**On "order in ammonia".** Trimethylgallium (TMGa, M) and ammonia form an adduct D, which eliminates methane:

$$\mathrm{Ga(CH_3)_3+NH_3\rightleftharpoons (CH_3)_3Ga{:}NH_3\rightarrow (CH_3)_2GaNH_2+CH_4}$$

Premises: the first step stays at equilibrium, the second is irreversible, and ammonia is in such excess that its partial pressure $p$ is fixed. Convention: $K=[D]/([M]\,p)$, an inverse pressure. The adduct eliminates at rate constant $k_1$ alone and $k_2p$ with a second NH₃. The order is $n=\partial\ln r/\partial\ln p$ at fixed temperature and fixed unreacted gallium $c=[M]+[D]$, with $K$, $k_1$, $k_2$ independent of $p$.

**Wrong attempt: the second equation below is false.**

$$r=(k_1+k_2p)[D],\qquad [D]=Kp\,c$$

$$n_{\text{wrong}}=1+\frac{k_2p}{k_1+k_2p}$$

This puts the order between 1 and 2.

**On the symptom.** Take a reactor at 1 atm with an ammonia mole fraction of 0.3, so $p=$ 0.300 atm. For a model of its gas phase, assume $K=$ 40 atm⁻¹, $k_1=$ 1 s⁻¹ and $k_2=$ 2 s⁻¹ atm⁻¹. The attempt then gives $[D]/c=$ 12: more adduct than there is gallium.

**On the faulty line.** $[D]=Kp\,c$ puts the total $c$ where the equilibrium has the free $[M]$. It lets adduct grow in proportion to $p$ even after nearly all the gallium is bound. The first ammonia is then already inside the reactant D, and counting it again adds a spurious order.

**On the mended derivation.** Insert $[M]=c-[D]$ into $[D]=Kp[M]$ and solve:

$$[D]=\frac{Kp}{1+Kp}\,c,\qquad r=\frac{Kp\,(k_1+k_2p)}{1+Kp}\,c$$

The logarithm splits into three terms that depend on $p$:

$$\ln r=\ln p-\ln(1+Kp)+\ln(k_1+k_2p)+\text{const}$$

Applying $p\,\partial/\partial p$ gives $1-Kp/(1+Kp)$ from the first two, so

$$\boxed{n=\frac{1}{1+Kp}+\frac{k_2p}{k_1+k_2p}}$$

**On "between 0 and 2".** For positive $K$, $k_1$, $k_2$ and $p$, each term lies strictly between 0 and 1. The order approaches 0 when $Kp\gg1$ and $k_2p\ll k_1$, and 2 when both inequalities are reversed. Raising $p$ alone does not sweep the order from one bound to the other, because

$$n-1=\frac{(k_2/k_1-K)\,p}{(1+Kp)(1+k_2p/k_1)}$$

vanishes both for $p\to0$ and for $p\to\infty$. In between, $n<1$ if $K>k_2/k_1$, and $n>1$ if $K<k_2/k_1$.

**On the size of the error.** Subtraction gives

$$n_{\text{wrong}}-n=\frac{Kp}{1+Kp}=\frac{[D]}{c},$$

the true bound fraction of the gallium. For the model reactor:

| Quantity | Wrong | Mended |
|---|---|---|
| Order $n$ | 1.38 | 0.452 |
| Rate factor when $p$ doubles at fixed $c$ | 2.75 | 1.43 |

The order is too high by 0.923. The rate itself is too high by the factor $1+Kp=$ 13. These numbers belong to the assumed constants; the two formulas for $n$ and their difference do not depend on that choice.

The plot below shows both orders against the ammonia pressure, with $K=$ 40 atm⁻¹, $k_1=$ 1 s⁻¹ and $k_2=$ 2 s⁻¹ atm⁻¹ held fixed. The mended order dips below 1 and returns to it at high pressure, while the wrong one climbs from 1 towards 2. The gap between the curves is the bound fraction $[D]/c$, which is already close to 1 at the pressure of the model reactor, marked by the vertical line.

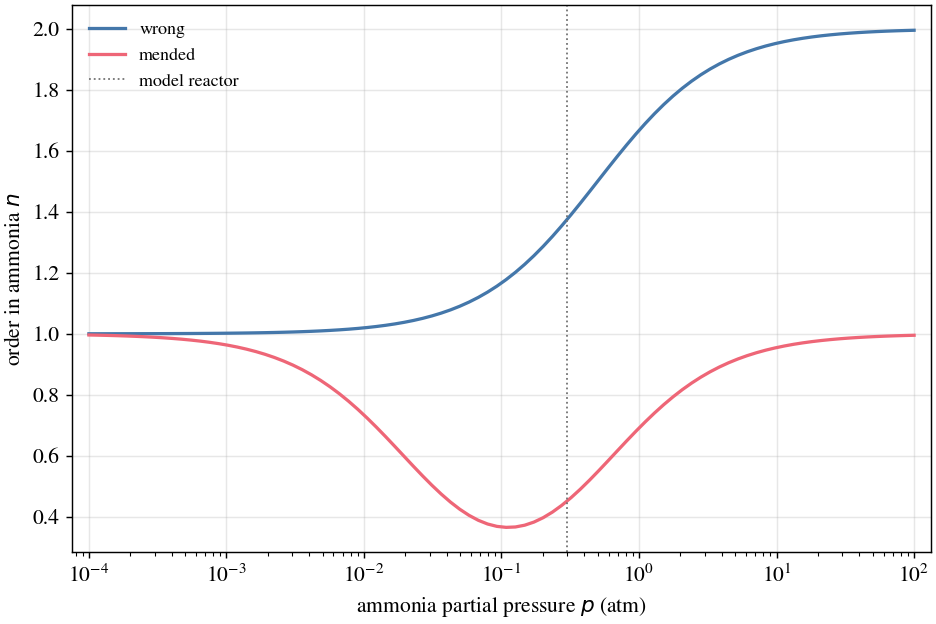

